# Superspace symmetry and satellite reflection conditions

## 1. Premises and conventions

Let $\Lambda$ be a three-dimensional lattice, centring translations included, with conventional axes $\mathbf a,\mathbf b,\mathbf c$. The reciprocal axes obey $\mathbf a\cdot\mathbf a^*=1$, $\mathbf a\cdot\mathbf b^*=0$, and so on. The reciprocal lattice $\Lambda^*$ consists of the vectors $\mathbf K=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$ for which $\mathbf K\cdot\mathbf L$ is an integer for every $\mathbf L$ in $\Lambda$. The scattering vector is written $\mathbf H$, or $\mathbf Q=2\pi\mathbf H$. The label $\mu$ counts the atoms of a primitive cell, and the average sites of class $\mu$ are $\bar{\mathbf r}=\mathbf r_\mu+\mathbf L$.

**P1. One displacive modulation.** The atom that belongs to the site $\bar{\mathbf r}$ lies at

$$\mathbf r=\bar{\mathbf r}+\mathbf u_\mu(x_4),\qquad x_4=\mathbf q\cdot\bar{\mathbf r}+t. \tag{1}$$

Each $\mathbf u_\mu$ is continuously differentiable, with period 1 and zero mean. The constant $t$ is the phase of the wave, and $C_t$ denotes the crystal with that phase.

**P2. Incommensurability.** No integer $m\neq0$ puts $m\mathbf q$ in $\Lambda^*$.

**P3. Kinematic scattering.** The atoms are static and spherical, with scattering factors $f_\mu(|\mathbf H|)$. The amplitude per primitive cell is

$$A_t(\mathbf H)=\lim_{N\to\infty}\frac1N\sum_{\text{atoms}}f_\mu\,e^{2\pi i\mathbf H\cdot\mathbf r},$$

taken over a block of $N$ cells whose three edges all grow without bound.

**P4. No redundant indexes.** The vectors at which $A_t$ is nonzero generate, by integer combinations, the whole set $M=\{\mathbf K+m\mathbf q\}$, where $\mathbf K$ runs over $\Lambda^*$ and $m$ over the integers.

## 2. Why four indexes are needed

> **Predict.** The factor $e^{2\pi i\mathbf H\cdot\mathbf u_\mu(x_4)}$ is periodic in $x_4$. Which expansion turns the sum over atoms into ordinary lattice sums, and where will the peaks lie?

Use a Fourier series in $x_4$:

$$e^{2\pi i\mathbf H\cdot\mathbf u_\mu(x_4)}=\sum_m g_{\mu m}(\mathbf H)\,e^{-2\pi imx_4},$$

$$g_{\mu m}(\mathbf H)=\int_0^1e^{2\pi i[\mathbf H\cdot\mathbf u_\mu(x_4)+mx_4]}\,dx_4. \tag{2}$$

Inserting $x_4=\mathbf q\cdot(\mathbf r_\mu+\mathbf L)+t$ gives

$$A_t=\sum_{\mu,m}f_\mu\,g_{\mu m}\,e^{-2\pi imt}\,e^{2\pi i\boldsymbol\kappa\cdot\mathbf r_\mu}\lim_{N\to\infty}\frac1N\sum_{\mathbf L}e^{2\pi i\boldsymbol\kappa\cdot\mathbf L},\qquad \boldsymbol\kappa=\mathbf H-m\mathbf q.$$

The limit may be taken term by term, because the Fourier series of a continuously differentiable periodic function converges absolutely and each lattice average has modulus at most 1.

For any primitive basis $\mathbf e_1,\mathbf e_2,\mathbf e_3$ along the block edges, the lattice average is a product of three averaged geometric series, with $N_j$ terms each. The $j$th factor equals 1 if $\boldsymbol\kappa\cdot\mathbf e_j$ is an integer. Otherwise its modulus is at most $1/(N_j|\sin\pi\boldsymbol\kappa\cdot\mathbf e_j|)$, which tends to zero. The average therefore tends to 1 for $\boldsymbol\kappa$ in $\Lambda^*$ and to 0 elsewhere, and the peaks lie at

$$\mathbf H=\mathbf K+m\mathbf q=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*+m\mathbf q.$$

The four indexes $hklm$ are unique: if $\mathbf K+m\mathbf q=\mathbf K'+m'\mathbf q$, then $(m-m')\mathbf q$ lies in $\Lambda^*$, and P2 forces $m=m'$. Reflections with $m=0$ are called main reflections, and the others satellites of order $|m|$.

A single value of $m$ thus contributes to each peak:

$$A_t(\mathbf H)=e^{-2\pi imt}F(\mathbf H),\qquad F(\mathbf H)=\sum_\mu f_\mu\,e^{2\pi i\mathbf K\cdot\mathbf r_\mu}\,g_{\mu m}(\mathbf H). \tag{3}$$

The intensity $|F|^2$ is independent of $t$, so all the crystals $C_t$ have the same Bragg intensities.

## 3. Which rotations are possible

Define a **symmetry operation** as an isometry $\mathbf r\mapsto R\mathbf r+\mathbf v$, with $R$ orthogonal, that has two properties. First, it maps the average structure onto itself, preserving the chemical species and the lattice $\Lambda$. Second, for some phase $t_0$, it carries the atom of $C_0$ that belongs to $\bar{\mathbf r}$ onto the atom of $C_{t_0}$ that belongs to $\bar{\mathbf r}'=R\bar{\mathbf r}+\mathbf v$.

Since $R\mathbf H\cdot(R\mathbf r+\mathbf v)=\mathbf H\cdot\mathbf r+R\mathbf H\cdot\mathbf v$ and $|R\mathbf H|=|\mathbf H|$, premise P3 gives

$$A_{t_0}(R\mathbf H)=e^{2\pi iR\mathbf H\cdot\mathbf v}A_0(\mathbf H). \tag{4}$$

> **Predict.** By (4), $R$ permutes the peaks. Could it send $\mathbf q$ to $2\mathbf q$ plus a vector of $\Lambda^*$? Consider the inverse operation before reading on.

It could not. Because $R$ permutes the nonzero reflections, it maps the set $M$ that they generate onto itself (P4). It also maps $\Lambda^*$ onto itself, because it is orthogonal and preserves $\Lambda$. Both $R^{-1}\mathbf q$ and $R\mathbf q$ therefore lie in $M$:

$$R^{-1}\mathbf q=\varepsilon\mathbf q+\mathbf G,\qquad R\mathbf q=\varepsilon'\mathbf q+\mathbf G',$$

with integers $\varepsilon,\varepsilon'$ and vectors $\mathbf G,\mathbf G'$ in $\Lambda^*$. Apply $R$ to the first equation and insert the second:

$$\mathbf q=\varepsilon\varepsilon'\mathbf q+\varepsilon\mathbf G'+R\mathbf G.$$

Uniqueness of the indexes requires $\varepsilon\varepsilon'=1$ and $\varepsilon\mathbf G'=-R\mathbf G$. Two integers with product 1 are both $+1$ or both $-1$, so

$$R^{-1}\mathbf q=\varepsilon\mathbf q+\mathbf G,\qquad R\mathbf q=\varepsilon\mathbf q-\varepsilon R\mathbf G,\qquad\varepsilon=\pm1. \tag{5}$$

In short, **$R\mathbf q=\pm\mathbf q$ modulo the reciprocal lattice**. The first equation of (5) fixes our convention for $\mathbf G$.

For a case with $\mathbf G\neq0$, take a primitive orthorhombic lattice and $\mathbf q=\tfrac12\mathbf a^*+\gamma\mathbf c^*$ with irrational $\gamma$. The mirror that reverses $\mathbf a$ sends $\mathbf q$ to $\mathbf q-\mathbf a^*$, so $\varepsilon=+1$ and $\mathbf G=-\mathbf a^*$.

> **Predict.** Can a fourfold axis perpendicular to $\mathbf q$ be a symmetry?

Such a rotation has $R^2\mathbf q=-\mathbf q$. Applying (5) twice gives $R^2\mathbf q=\mathbf q$ modulo $\Lambda^*$. Then $2\mathbf q$ would lie in $\Lambda^*$, against P2, so the axis is excluded.

## 4. How the operation relates the modulations

Let the operation send sites of class $\mu$ to sites of class $\mu'$. Its second defining property reads

$$R\,[\bar{\mathbf r}+\mathbf u_\mu(x_4)]+\mathbf v=\bar{\mathbf r}'+\mathbf u_{\mu'}(x_4'),$$

where $x_4=\mathbf q\cdot\bar{\mathbf r}$ and $x_4'=\mathbf q\cdot\bar{\mathbf r}'+t_0$. The average positions cancel, leaving $\mathbf u_{\mu'}(x_4')=R\,\mathbf u_\mu(x_4)$.

> **Predict.** Express $x_4'$ through $x_4$. Besides a sign and a constant, does anything else appear?

Orthogonality gives $\mathbf q\cdot R\bar{\mathbf r}=(R^{-1}\mathbf q)\cdot\bar{\mathbf r}$, and (5) then yields

$$x_4'=\varepsilon x_4+\mathbf G\cdot\bar{\mathbf r}+\tau,\qquad\tau\equiv\mathbf q\cdot\mathbf v+t_0. \tag{6}$$

The extra term is $\mathbf G\cdot\bar{\mathbf r}$. Since $\mathbf G\cdot\mathbf L$ is an integer, it may be replaced by $\mathbf G\cdot\mathbf r_\mu$ inside a function of period 1:

$$\boxed{\mathbf u_{\mu'}(\varepsilon x_4+\mathbf G\cdot\mathbf r_\mu+\tau)=R\,\mathbf u_\mu(x_4)} \tag{7}$$

For $\mathbf G=0$ this reduces to $\mathbf u_{\mu'}(\varepsilon x_4+\tau)=R\,\mathbf u_\mu(x_4)$.

So far (7) is established at the values $x_4=\mathbf q\cdot(\mathbf r_\mu+\mathbf L)$. At least one $\mathbf q\cdot\mathbf e_j$ is irrational, for otherwise a common denominator would violate P2. By Kronecker's theorem the multiples of an irrational number are dense modulo 1. Both sides of (7) are continuous, so the equation holds for every $x_4$.

It follows that the operation carries each $C_t$ onto $C_{\varepsilon t+t_0}$. Products and inverses of symmetry operations are therefore symmetry operations. They act on the four coordinates $(\bar{\mathbf r},x_4)$ as

$$\begin{pmatrix}\bar{\mathbf r}'\\x_4'\end{pmatrix}=\begin{pmatrix}R&0\\\mathbf G^{\mathsf T}&\varepsilon\end{pmatrix}\begin{pmatrix}\bar{\mathbf r}\\x_4\end{pmatrix}+\begin{pmatrix}\mathbf v\\\tau\end{pmatrix},$$

and form the **(3+1)-dimensional superspace group**, with $(\mathbf v,\tau)$ the superspace translation of the operation.

A lattice translation $\mathbf L$ carries $C_0$ onto the crystal with $t_0=-\mathbf q\cdot\mathbf L$, so its superspace translation is $(\mathbf L,0)$. The period of the wave supplies $(\mathbf 0,1)$. Together these translations form a four-dimensional lattice.

## 5. The reflection condition

> **Predict.** The operation relates $F(R\mathbf H)$ to $F(\mathbf H)$ by a phase. Does that phase contain $\mathbf q$ explicitly, once it is written in terms of $\tau$?

Write $\mathbf H'=R\mathbf H=\mathbf K'+m'\mathbf q$. By (5),

$$\mathbf H=R^{-1}\mathbf H'=(R^{-1}\mathbf K'+m'\mathbf G)+\varepsilon m'\mathbf q,$$

so the indexes are related by

$$\mathbf K=R^{-1}\mathbf K'+m'\mathbf G,\qquad m=\varepsilon m'. \tag{8}$$

Insert (3) on both sides of (4):

$$e^{-2\pi im't_0}F(\mathbf H')=e^{2\pi i(\mathbf K'\cdot\mathbf v+m'\mathbf q\cdot\mathbf v)}F(\mathbf H).$$

The terms $m't_0$ and $m'\mathbf q\cdot\mathbf v$ combine into $m'\tau$, and $\mathbf q$ drops out:

$$F(\mathbf H')=e^{2\pi i(\mathbf K'\cdot\mathbf v+m'\tau)}F(\mathbf H). \tag{9}$$

The same result follows atom by atom from (7). In the term $\mu'$ of $F(\mathbf H')$, substitute $\mathbf r_{\mu'}=R\mathbf r_\mu+\mathbf v$ modulo $\Lambda$, and change the integration variable to $x_4$ by (6). The exponent, divided by $2\pi i$, becomes

$$(R^{-1}\mathbf K'+m'\mathbf G)\cdot\mathbf r_\mu+\mathbf H\cdot\mathbf u_\mu(x_4)+\varepsilon m'x_4+\mathbf K'\cdot\mathbf v+m'\tau.$$

By (8) the first three terms are the exponent of the term $\mu$ of $F(\mathbf H)$. The integral covers one period for either sign of $\varepsilon$, and (9) results.

> **Predict.** What does (9) demand of a reflection that $R$ leaves in place?

If $R\mathbf H=\mathbf H$, uniqueness gives $\mathbf K'=\mathbf K$ and $m'=m$, so that

$$\left[1-e^{2\pi i(\mathbf K\cdot\mathbf v+m\tau)}\right]F(\mathbf H)=0.$$

With $\mathbf v=v_1\mathbf a+v_2\mathbf b+v_3\mathbf c$, **an invariant reflection is extinguished unless**

$$\boxed{hv_1+kv_2+lv_3+m\tau\ \text{ is an integer.}} \tag{10}$$

No particular waveform entered this argument. For $\varepsilon=-1$, invariance requires $m=-m$ by (8), so such an operation extinguishes no satellites. For reflections that are not invariant, (9) gives the equality of intensities $|F(R\mathbf H)|^2=|F(\mathbf H)|^2$.

### A mirror with a phase shift

Let $\mathbf b$ be perpendicular to $\mathbf a$, $\mathbf c$ and $\mathbf q$, and let $R$ reverse $\mathbf b$. Then $\varepsilon=+1$, $\mathbf G=0$, and the invariant reflections are $h0lm$.

For $\mathbf v=0$, the square of the operation is the pure translation $(\mathbf 0,2\tau)$, which leaves every reflection invariant. By (10), $2m\tau$ is an integer for all nonzero reflections, and by P4 for all of $M$. Taking $m=1$ shows that $\tau$ is $0$ or $\tfrac12$ modulo 1.

> **Predict.** Does $\tau=\tfrac12$ by itself imply that $m$ is even? Try the glide $\mathbf v=\tfrac12\mathbf c$ as well.

Equation (10) gives these conditions on $h0lm$:

| $\mathbf v$ | $\tau$ | Condition |
|---|---|---|
| $0$ | $0$ | none |
| $0$ | $\tfrac12$ | $m$ even |
| $\tfrac12\mathbf c$ | $0$ | $l$ even |
| $\tfrac12\mathbf c$ | $\tfrac12$ | $l+m$ even |

Thus $\tau=\tfrac12$ demands even $m$ for those invariant reflections whose $\mathbf K\cdot\mathbf v$ is an integer.

For an atom whose average site lies on the mirror with $\mathbf v=0$ and $\tau=\tfrac12$, equation (7) becomes $\mathbf u(x_4+\tfrac12)=R\,\mathbf u(x_4)$. A shift by half a period multiplies the $n$th harmonic by $(-1)^n$. The displacement along $\mathbf b$ therefore consists of odd harmonics, and the displacement in the mirror plane of even harmonics.

## 6. Amplitudes for a sinusoidal wave

Now specialise to a linearly polarised sine wave,

$$\mathbf u_\mu(x_4)=\mathbf U_\mu\sin(2\pi x_4+\varphi_\mu),\qquad z_\mu=\mathbf Q\cdot\mathbf U_\mu.$$

> **Predict.** The displacement has a single harmonic. Are there satellites of second order?

There are, because the displacement stands in an exponent. Substituting $\psi=2\pi x_4+\varphi_\mu$ in (2) gives

$$g_{\mu m}=e^{-im\varphi_\mu}\,\frac1{2\pi}\int_0^{2\pi}e^{i(z_\mu\sin\psi+m\psi)}\,d\psi.$$

Bessel's integral for integer order is $J_n(z)=\frac1{2\pi}\int_0^{2\pi}e^{i(z\sin\psi-n\psi)}d\psi$. Our integral has $n=-m$, and $J_{-m}=(-1)^mJ_m$. Hence

$$\boxed{F(\mathbf H)=(-1)^m\sum_\mu f_\mu\,e^{i(2\pi\mathbf K\cdot\mathbf r_\mu-m\varphi_\mu)}\,J_m(\mathbf Q\cdot\mathbf U_\mu)} \tag{11}$$

Here $\mathbf Q=2\pi(\mathbf K+m\mathbf q)$ is the full scattering vector of the reflection. Each atom contributes to a main reflection with the factor $J_0$, and to a satellite with the factor $J_m$.

The power series of $J_m(z)$ begins with $(z/2)^m/m!$ for $m\ge0$. An atom's contribution to a satellite of order $|m|$ therefore starts at the power $|m|$ of its displacement amplitude. Since $J_m(0)=0$ for $m\neq0$, a sine wave perpendicular to $\mathbf Q$ contributes nothing to that satellite.

## 7. Numerical illustration: a model of calaverite, AuTe₂

Take a model crystal of composition AuTe₂. Its symmetry and all its parameters are assumed, so the results belong to the model and are not data for the mineral.

- The lattice is C-centred, so $h+k$ is even. The axes are orthogonal, with $a$ = 7.2 Å and $b$ = 4.4 Å; the length $c$ drops out below.
- The primitive cell holds Au at the origin and two Te atoms at $\pm(\xi\mathbf a+\zeta\mathbf c)$, with $\xi$ = 0.7 and $\zeta$ = 0.3.
- The wave vector is $\mathbf q=\alpha\mathbf a^*+\gamma\mathbf c^*$, with the irrational components $\alpha=1-\sqrt2$ ≈ −0.414 and $\gamma=1/\sqrt5$ ≈ 0.447.
- The scattering factors are constants, $f_{\rm Au}$ = 79 and $f_{\rm Te}$ = 52, in electron units.
- The symmetry is generated by the lattice translations, the mirror that reverses $\mathbf b$ (with $\mathbf v=0$, $\tau=\tfrac12$) and the inversion at the origin (with $\mathbf v=0$, $\tau=0$, $\varepsilon=-1$).

> **Predict.** If each atom carries a first harmonic alone, in which direction does it move, and how are the phases of the two Te atoms related?

All three sites lie on the mirror, so the first harmonics point along the unit vector $\hat{\mathbf b}$. For the inversion, (7) reads $\mathbf u_{\mu'}(-x_4)=-\mathbf u_\mu(x_4)$. It makes the Au wave an odd function and gives the two Te atoms opposite phases:

$$\mathbf u_{\rm Au}=U_{\rm Au}\hat{\mathbf b}\sin2\pi x_4,\qquad\mathbf u_{\rm Te\pm}=U_{\rm Te}\hat{\mathbf b}\sin(2\pi x_4\pm\varphi).$$

With $\theta=2\pi(h\xi+l\zeta)$ and $z_\mu=2\pi kU_\mu/b$, the two Te terms of (11) combine into a cosine:

$$F(hklm)=(-1)^m\left[f_{\rm Au}J_m(z_{\rm Au})+2f_{\rm Te}J_m(z_{\rm Te})\cos(\theta-m\varphi)\right]. \tag{12}$$

Assume $U_{\rm Au}$ = 0.05 Å, $U_{\rm Te}$ = 0.4 Å and $\varphi$ = 1 rad. For the reflections $221m$ the arguments are $z_{\rm Au}$ = 0.143 and $z_{\rm Te}$ = 1.14. For $m=1$, equation (12) gives $F$ = 42.96. Summing directly over the displaced atoms (1) in a row of 169 cells along $\mathbf a$, centred on the origin with $t=0$, gives 42.95 per cell.

How fast does each order of satellite grow with the displacement? The plot shows (12) for the reflections $221m$ as $U_{\rm Te}$ varies, with $U_{\rm Au}$ = 0.05 Å and $\varphi$ = 1 rad held fixed, so that only the Au wave contributes to the satellites at $U_{\rm Te}=0$. The Te contribution to order $m$ starts as $U_{\rm Te}^m$: the first order sets in linearly and passes through a maximum with $J_1(z_{\rm Te})$, while the second and third set in more slowly and are still growing in magnitude at the end of the range.

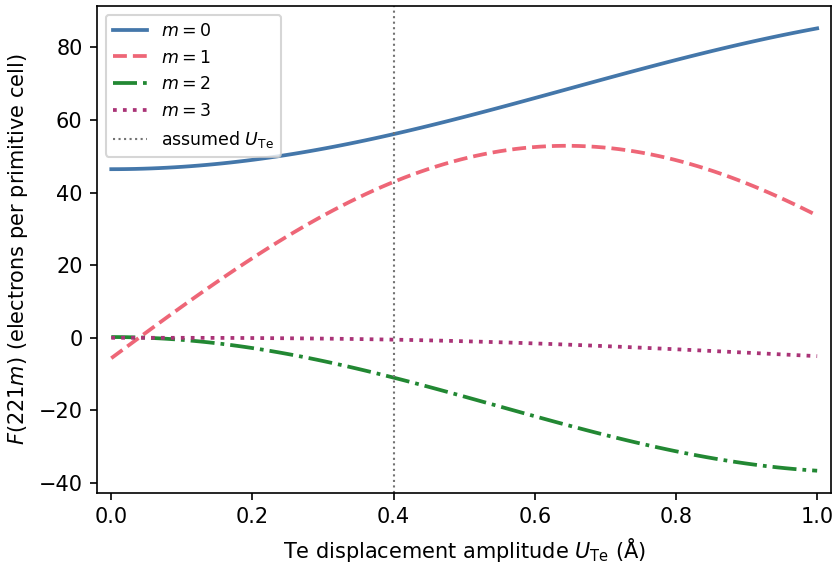

For $k=0$ both arguments vanish, so (12) removes every satellite $h0lm$, whether $m$ is odd or even.

> **Predict.** Add to both Te atoms a second harmonic $W\hat{\mathbf a}\sin4\pi x_4$, with $\hat{\mathbf a}$ the unit vector along $\mathbf a$. It satisfies (7) for both the mirror and the inversion. Which of the zeros survive?

For $k=0$ the Te phase factor is now $e^{iw\sin4\pi x_4}$, with $w=2\pi(h+m\alpha)W/a$. Bessel's integral gives its Fourier series as $\sum_nJ_n(w)e^{4\pi inx_4}$, and the integral (2) selects $m=-2n$. Odd $m$ gives zero, while for even $m$

$$F(h0lm)=f_{\rm Au}\,\delta_{m0}+2f_{\rm Te}J_{-m/2}(w)\cos\theta, \tag{13}$$

where $\delta_{m0}$ is 1 for $m=0$ and 0 otherwise. With an assumed $W$ = 0.05 Å, equations (12) and (13) give these amplitudes, in electron units per primitive cell:

| $m$ | $F(221m)$, first harmonic | $F(201m)$, first harmonic | $F(201m)$, both harmonics |
|---|---|---|---|
| 0 | 56.12 | 46.86 | 46.92 |
| 1 | 42.96 | 0 | 0 |
| 2 | -10.99 | 0 | 0.82 |
| 3 | -0.52 | 0 | 0 |

The mirror does not leave the reflections $221m$ invariant, and they appear at both odd and even orders. The zero of $2012$ came from the purely sinusoidal waveform and is lifted by the second harmonic. The reflections $2011$ and $2013$ are invariant and have half-integer $m\tau$, so by (10) they vanish for every waveform that respects the mirror with $\tau=\tfrac12$.